# Logarithmic uptake of oxygen on tungsten before chlorination

## What I want to show

A tungsten surface takes up oxygen for a time $t$, and a chlorination step follows. I want the oxygen coverage at the moment of the switch. My coverage $\theta$ is the number of oxygen atoms taken up per surface site, so it is a pure number. The model gas supplies atomic oxygen, and each uptake event adds one atom.

The premises are these.

- The uptake barrier rises linearly, $E(\theta)=E_0+\alpha\theta$, with $\alpha>0$.
- The temperature $T$ and the oxygen supply are constant, so the attempt rate per site $A$ is constant too. I take $A$ to be independent of coverage.
- Site blocking is left out: a site that has taken up an atom remains open to the next one.
- Oxygen that has been taken up stays. The surface is clean at $t=0$.

I write $k$ for Boltzmann's constant, $k_0$ for the initial rate in atoms per site and time, and two abbreviations:

$$k_0=A\,e^{-E_0/kT},\qquad a=\frac{\alpha}{kT},\qquad \tau=\frac{1}{a k_0}=\frac{kT}{\alpha k_0}.$$

The claim is

$$\theta(t)=\frac{kT}{\alpha}\ln\!\left(1+\frac{\alpha k_0 t}{kT}\right)=\frac1a\ln\!\left(1+\frac t\tau\right). \tag{1}$$

I derive it twice. The first route treats the coverage as a smooth function of time and solves a rate equation. The second counts single atoms on a finite patch, adds up waiting times and lets the patch grow. The second route makes no use of the rate equation.

## Route 1: a substitution that makes the rate equation linear

With the premises above, each site takes up oxygen at the rate $A\,e^{-E(\theta)/kT}$. The coverage therefore obeys

$$\frac{d\theta}{dt}=A\,e^{-(E_0+\alpha\theta)/kT}=k_0\,e^{-a\theta},\qquad \theta(0)=0. \tag{2}$$

The exponential on the right suggests using its inverse as the new unknown. I set

$$y(t)=e^{a\theta(t)},\qquad y(0)=1.$$

The chain rule and (2) give

$$\frac{dy}{dt}=a\,e^{a\theta}\,\frac{d\theta}{dt}=a\,e^{a\theta}\,k_0\,e^{-a\theta}=a k_0 .$$

The coverage has dropped out. The quantity $y$ grows at a constant rate, and integration from 0 to $t$ gives

$$y(t)=1+a k_0 t=1+\frac t\tau .$$

Taking the logarithm and dividing by $a$ yields (1). Every differentiable solution of (2) must pass through these steps, so the solution is unique.

I check the converse by inserting (1) into (2). The left side is

$$\frac{d\theta}{dt}=\frac1a\,\frac{1/\tau}{1+t/\tau}=\frac{k_0}{1+t/\tau}, \tag{3}$$

and the right side is $k_0e^{-a\theta}=k_0/(1+t/\tau)$. The two agree, and (1) vanishes at $t=0$.

One limit tests the constants. For $\alpha\to0$ the barrier no longer depends on coverage, and the uptake must be linear in time. Since $\ln(1+x)/x\to1$ for $x\to0$, equation (1) gives $\theta\to k_0t$, as required.

## Route 2: adding up the waiting times of single atoms

### The counting model

I now take a patch of $N$ sites and count the atoms it has taken up, $n=0,1,2,\dots$ Its coverage is $n/N$. While the count is $n$, each site takes up the next atom as an independent random event without memory, at the rate $k_0e^{-an/N}$. The rates of the $N$ sites add, so the patch as a whole gains its next atom at the rate

$$\lambda_n=N k_0\,e^{-an/N}.$$

The waiting time $S_n$ from count $n$ to count $n+1$ has the probability density $\lambda_n e^{-\lambda_n s}$. Its mean is $1/\lambda_n$ and its variance is $1/\lambda_n^2$. Because the events have no memory, the waiting times are independent of one another.

### The time to reach a given count

The time at which the count reaches $n$ is the sum $T_n=S_0+S_1+\dots+S_{n-1}$. Its mean is a geometric sum with ratio $e^{a/N}$:

$$\langle T_n\rangle=\sum_{j=0}^{n-1}\frac{1}{\lambda_j}
=\frac{1}{Nk_0}\sum_{j=0}^{n-1}e^{aj/N}
=\frac{1}{Nk_0}\,\frac{e^{an/N}-1}{e^{a/N}-1}. \tag{4}$$

The variances of independent terms add, which gives another geometric sum, now with ratio $e^{2a/N}$:

$$\operatorname{Var}T_n=\frac{1}{N^2k_0^2}\,\frac{e^{2an/N}-1}{e^{2a/N}-1}. \tag{5}$$

### The large patch

I fix a coverage $\theta>0$, let $n$ be $N\theta$ rounded up to a whole number, and let $N$ grow. Then $an/N\to a\theta$ and $N(e^{a/N}-1)\to a$. Equation (4) becomes

$$\langle T_n\rangle\;\to\;t_*(\theta)=\frac{e^{a\theta}-1}{a k_0}=\tau\left(e^{a\theta}-1\right). \tag{6}$$

In (5) I use $N(e^{2a/N}-1)\to 2a$. The variance then behaves as

$$\operatorname{Var}T_n\simeq\frac{e^{2a\theta}-1}{2a k_0^2\,N}\;\to\;0 .$$

The time to reach a given coverage thus becomes sharp, with the value $t_*(\theta)$.

### From times back to coverage

What I want is the coverage at a given time, so I have to turn the statement around. Let $t>0$ be given, and let $\theta_*$ be the coverage with $t_*(\theta_*)=t$. It exists and is unique, because $t_*$ is continuous, increases strictly from 0 and has no upper bound.

Take any $\delta>0$. The patch has a coverage of at least $\theta_*+\delta$ at time $t$ precisely when $T_n\le t$, where $n$ is $N(\theta_*+\delta)$ rounded up. The mean of this $T_n$ tends to $t_*(\theta_*+\delta)$, which exceeds $t$ by some gap $g>0$. For large enough $N$ the mean lies above $t+g/2$, and Chebyshev's inequality gives

$$P(T_n\le t)\le\frac{4\operatorname{Var}T_n}{g^2}\to0 .$$

Now take $0<\delta<\theta_*$. A coverage of at most $\theta_*-\delta$ at time $t$ means that $T_{n'}>t$, where $n'$ is the first whole number above $N(\theta_*-\delta)$. The mean of $T_{n'}$ tends to $t_*(\theta_*-\delta)$, which lies below $t$. The same inequality makes this probability vanish as well.

The coverage of the patch at time $t$ therefore converges in probability to $\theta_*$. Solving $t=\tau(e^{a\theta_*}-1)$ for $\theta_*$ gives

$$\theta_*=\frac1a\ln\!\left(1+\frac t\tau\right),$$

which is (1).

### What the finite patch adds

Before the limit is taken, (4) and (5) hold for each $N$. I divide the variance by the squared mean and use $(e^{x}-1)^2/(e^{2x}-1)=\tanh(x/2)$, once with $x=a/N$ and once with $x=an/N$:

$$\frac{\operatorname{Var}T_n}{\langle T_n\rangle^2}=\frac{\tanh(a/2N)}{\tanh(an/2N)}. \tag{7}$$

For $n=1$ the ratio is 1, as it must be for a single exponential waiting time.

## What each route assumes

Both routes share the premises of the first section: a linear barrier, constant temperature and supply, a constant prefactor, open sites, no loss of oxygen and a clean start. They differ in what they add.

| | Route 1 | Route 2 |
|---|---|---|
| Coverage | a differentiable function of time | a whole number of atoms divided by $N$ |
| Uptake | a definite rate set by the coverage | random events without memory |
| Barrier | set by the smooth coverage | set by the count on the whole patch |
| Size | does not appear | $N\to\infty$ at the end |
| Main step | $e^{a\theta}$ grows linearly | a geometric sum of mean waiting times |

Route 2 lets every site of the patch feel the same count. An atom thus raises the barrier equally at near and distant sites. Route 1 contains the same premise in another form, since its barrier depends on the one number $\theta$.

The additional assumption of Route 1 can be made precise with the counting model. There the mean coverage $\langle\theta\rangle=\langle n\rangle/N$ changes at the mean rate per site,

$$\frac{d\langle\theta\rangle}{dt}=k_0\left\langle e^{-an/N}\right\rangle\;\ge\;k_0\,e^{-a\langle\theta\rangle}.$$

The inequality is Jensen's, and it applies because the exponential is convex. Route 1 replaces it by an equality, so it neglects the scatter of the count. I can read off the sign of the error. With $y=e^{a\langle\theta\rangle}$ the inequality becomes $dy/dt\ge ak_0$, hence $y\ge1+t/\tau$. The mean coverage of a finite patch is at least as large as (1) says. Route 2 shows that the difference disappears for a large patch in the sense of convergence in probability.

## Strong slowing without saturation

Equation (3) says that the rate has fallen to half its initial value at $t=\tau$. For $t\gg\tau$ it falls as $kT/(\alpha t)$, and the prefactor and $E_0$ have dropped out of it.

The rate stays positive at every finite time. By (6), each coverage, however large, is reached after a finite time. The law has no stationary coverage. What limits the uptake is the exponential growth of the time needed.

The effect of a longer step follows from (1). If I stretch the time by a factor $r>1$, the gain is

$$\theta(rt)-\theta(t)=\frac1a\ln\frac{1+rt/\tau}{1+t/\tau}<\frac{kT}{\alpha}\ln r, \tag{8}$$

because $1+rt/\tau<r(1+t/\tau)$. For $t\gg\tau$ the gain approaches this bound, so each further decade of time adds $(kT/\alpha)\ln10$.

The barrier itself gives the clearest picture. From $e^{a\theta}=(t+\tau)/\tau$ and $1/\tau=aA\,e^{-E_0/kT}$ I obtain

$$E_0+\alpha\theta(t)=kT\ln\!\left[\frac{\alpha A}{kT}\,(t+\tau)\right]. \tag{9}$$

For $t\gg\tau$ the barrier reached at time $t$ no longer depends on $E_0$. A higher starting barrier then lowers the coverage by its own amount divided by $\alpha$.

## When site blocking may be left out

Suppose now that each atom closes one site. The rate gains a factor $1-\theta$, and the time to reach coverage $\theta<1$ becomes

$$t_b(\theta)=\frac1{k_0}\int_0^\theta\frac{e^{au}}{1-u}\,du .$$

Within the integral $1\le1/(1-u)\le1/(1-\theta)$, so

$$t_*(\theta)\le t_b(\theta)\le\frac{t_*(\theta)}{1-\theta}. \tag{10}$$

I want this as a statement about coverage. Let $\theta_b$ be the coverage with blocking at time $t$, and let $\theta(t)<1$ be the value from (1). The left part of (10) gives $\theta_b\le\theta(t)$. The right part gives $t_*(\theta_b)\ge(1-\theta_b)\,t\ge(1-\theta(t))\,t$. Hence $\theta_b$ is at least the value of (1) at the shortened time $(1-\theta(t))\,t$, and (8) yields

$$0\le\theta(t)-\theta_b\le\frac{kT}{\alpha}\ln\frac{1}{1-\theta(t)}. \tag{11}$$

For small $\theta$ the right side is about $\theta\,kT/\alpha$. Blocking is thus a small relative correction when $\alpha\gg kT$ and $\theta$ is not close to 1. 

Blocking also changes the end of the story. Since $t_b(\theta)\ge-\ln(1-\theta)/k_0$ diverges for $\theta\to1$, a surface with blocking approaches one atom per site and does not reach it in finite time. Growth beyond every bound belongs to the law with open sites.

## Numbers for a model surface

I take the surface at 400 K. The remaining parameters are assumed: an attempt rate $A$ of 1000 s$^{-1}$ per site, a starting barrier $E_0$ of 0.15 eV and a slope $\alpha$ of 1 eV per unit coverage. The results belong to this model and are not measured properties of tungsten.

The initial rate is $k_0=$ 12.9 s$^{-1}$, the ratio $\alpha/kT$ is 29.0, and the time scale $\tau$ is 2.68 ms. Equations (1), (3) and (9) give:

| Time (s) | Coverage | Rate / initial rate | Barrier (eV) |
|---|---|---|---|
| 0.01 | 0.0536 | 0.211 | 0.204 |
| 0.1 | 0.126 | 0.0261 | 0.276 |
| 1 | 0.204 | 0.00267 | 0.354 |
| 10 | 0.284 | 2.67 × 10⁻⁴ | 0.434 |

A late decade adds 0.0794 to the coverage. With open sites, one atom per site would take 1.06 × 10¹⁰ s. The law has no saturation, yet the model surface stays far from a full layer during the steps in the table.

**Blocking.** At 10 s the bound (11) is 0.0115, or 4.05 percent of the coverage. With blocking, the coverage that (1) assigns to 10 s is reached after 13.3 s, which lies between the limits of (10).

**Scatter.** For an assumed patch of 1000 sites I ask when the count reaches 200. Equation (4) gives a mean time of 0.870 s, and the limit (6) gives 0.883 s. The finite patch is faster on average, because $e^{a/N}-1>a/N$. By (7) the standard deviation is 12.1 percent of the mean. If I stretch the time by this fraction, (8) limits the change in coverage to 0.00393. The logarithm turns a visible scatter in time into a small change in coverage.

## Oxygen left over from the cycle before

The chlorination step may leave a coverage $\theta_r$ behind. I assume that this oxygen raises the barrier in the same way as fresh oxygen. Route 1 then needs one change, the starting value $y(0)=e^{a\theta_r}$. Since $y$ still grows at the constant rate $1/\tau$,

$$\theta(t)=\frac1a\ln\!\left(e^{a\theta_r}+\frac t\tau\right). \tag{12}$$

Compared with a clean start, the final coverage is higher by

$$\Delta\theta=\frac1a\ln\!\left(1+\frac{e^{a\theta_r}-1}{1+t/\tau}\right)=\frac1a\ln\!\left(1+\frac{t_*(\theta_r)}{t+\tau}\right).$$

The remainder acts like a head start of length $t_*(\theta_r)$. For $t\to\infty$ the excess tends to zero, and the surface loses the memory of its starting coverage.

For a remainder of 0.1 the head start is 0.0460 s. After a step of 1 s the final coverage exceeds that of a clean start by 0.00155, which is less than a tenth of the remainder. The fresh uptake in that step is $\theta(t)-\theta_r$, here 0.106, against 0.204 on the clean surface. The coverage handed to the chlorination is therefore nearly the same in both cases, while the oxygen consumed to reach it differs by almost the whole remainder.

The coverage $\theta(t)$ from (12) is plotted against time on a logarithmic axis, for a clean start and for remainders of 0.1 and 0.2, with $T=$ 400 K, $A=$ 1000 s$^{-1}$, $E_0=$ 0.15 eV and $\alpha=$ 1 eV held fixed. Each curve with a remainder stays close to its starting value until the time becomes comparable with its head start $t_*(\theta_r)$, and then merges with the clean curve. At late times all three follow the same straight line, which is the logarithmic law.

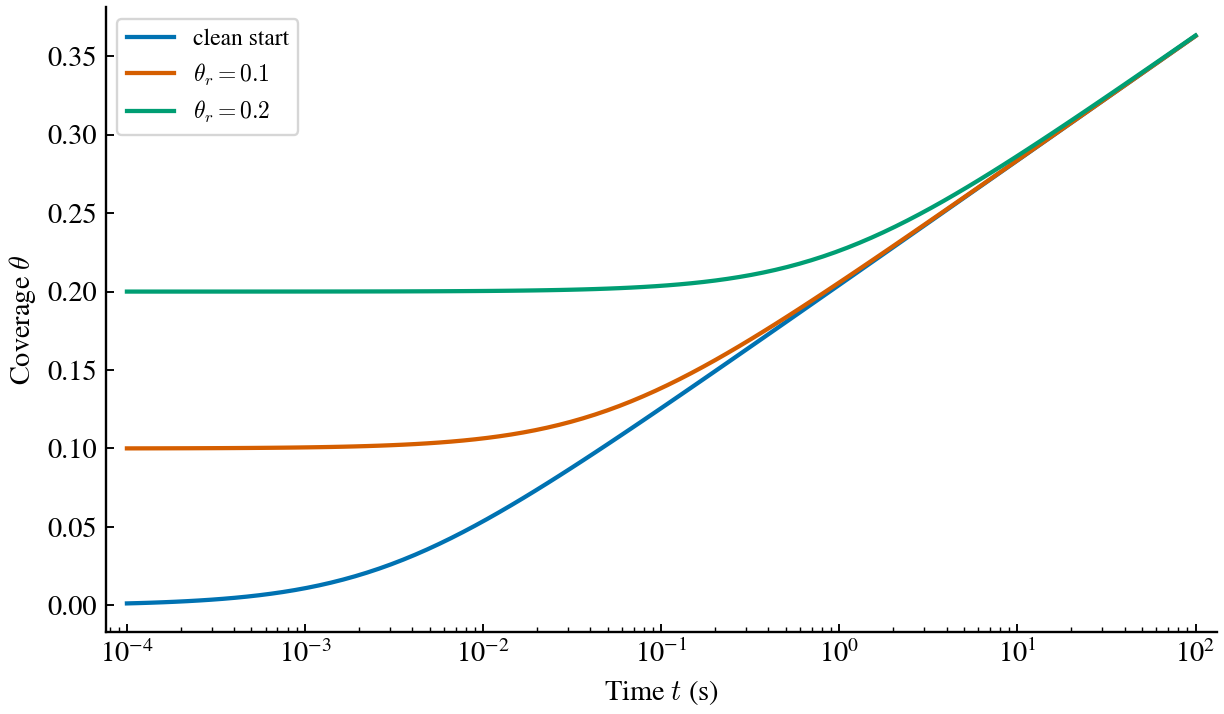

